A particle under strong friction escapes from one parabolic well into an equal one. The wells have frequency $\omega$, and an inverted parabola of frequency $\omega_b$ caps the barrier, whose height is $E$. If the thermal weight $e^{V/kT}$ dies out within the cap, the rate is $k_{\rm smooth}=\omega\omega_b e^{-E/kT}/(2\pi\gamma)$, with $\gamma$ the friction rate. The figure divides the full diffusive rate, integrated over the whole potential, by this formula.

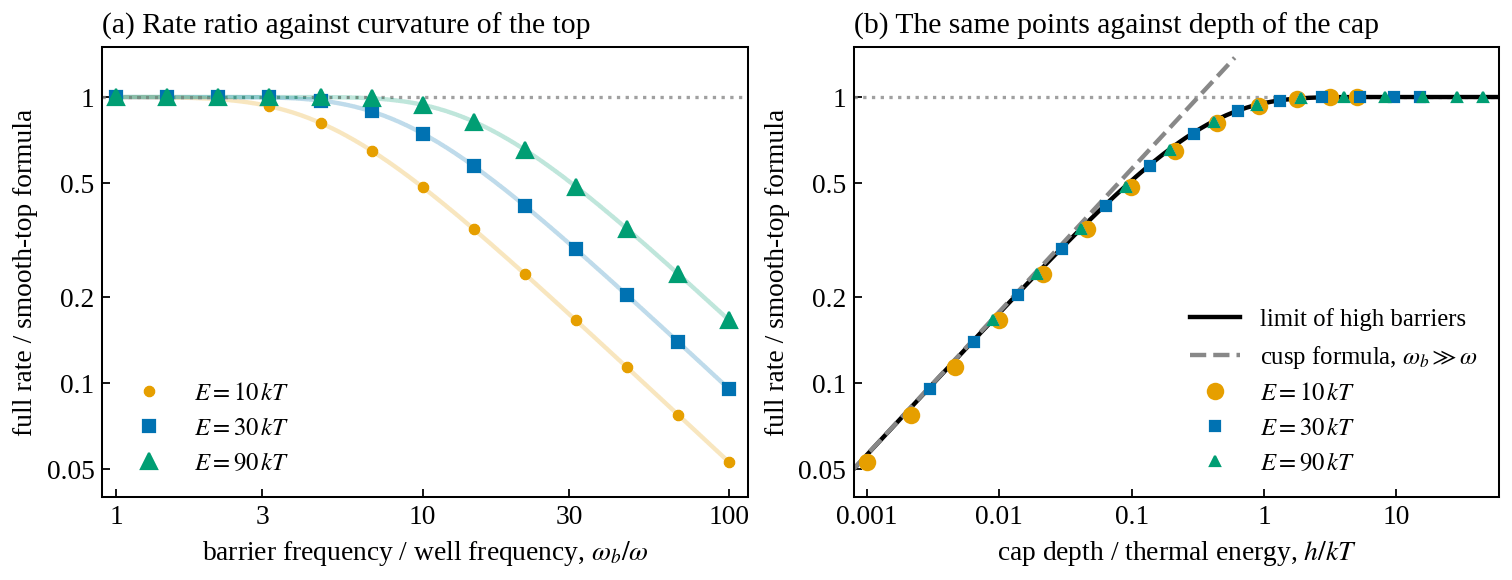

In panel (a), follow the level 0.5 from the orange curve to the teal one. The barrier is nine times higher, yet the crossing moves to an $\omega_b/\omega$ only about three times larger. This square root comes from the depth of the cap. Matching value and slope where the parabolas join gives

$$h=\frac{E}{1+(\omega_b/\omega)^2},$$

so for a sharp top, constant $h/kT$ means $\omega_b\propto\sqrt{E}$.

Panel (b) uses $h/kT$ as the axis, and the three sets nearly merge. For a high barrier, the thermally important region is either the cap alone or the cap with nearly straight flanks. Their slope is fixed by the join, so $h/kT$ sets the shape of the whole region. The orange points drop slightly below the black curve at the left because at $E=10\,kT$ the curvature of the flanks still counts.

Now take a barrier that is not drawn: $E=40\,kT$ with $\omega_b=20\,\omega$. Then $h/kT=40/401\approx0.10$. Read the correction factor from the black curve. Next, sharpen the top to $\omega_b=40\,\omega$, which gives $h/kT=40/1601\approx0.025$, and read again. The smooth-top formula doubles between the two cases, but the factor you read falls nearly by half. Their product, the actual rate, rises by only about a tenth.

Further left, the black curve joins the dashed line, where the factor varies as $\sqrt{h/kT}\propto1/\omega_b$. This cancels the $\omega_b$ in $k_{\rm smooth}$: sharpening the top further no longer changes the rate, provided the motion there remains diffusive.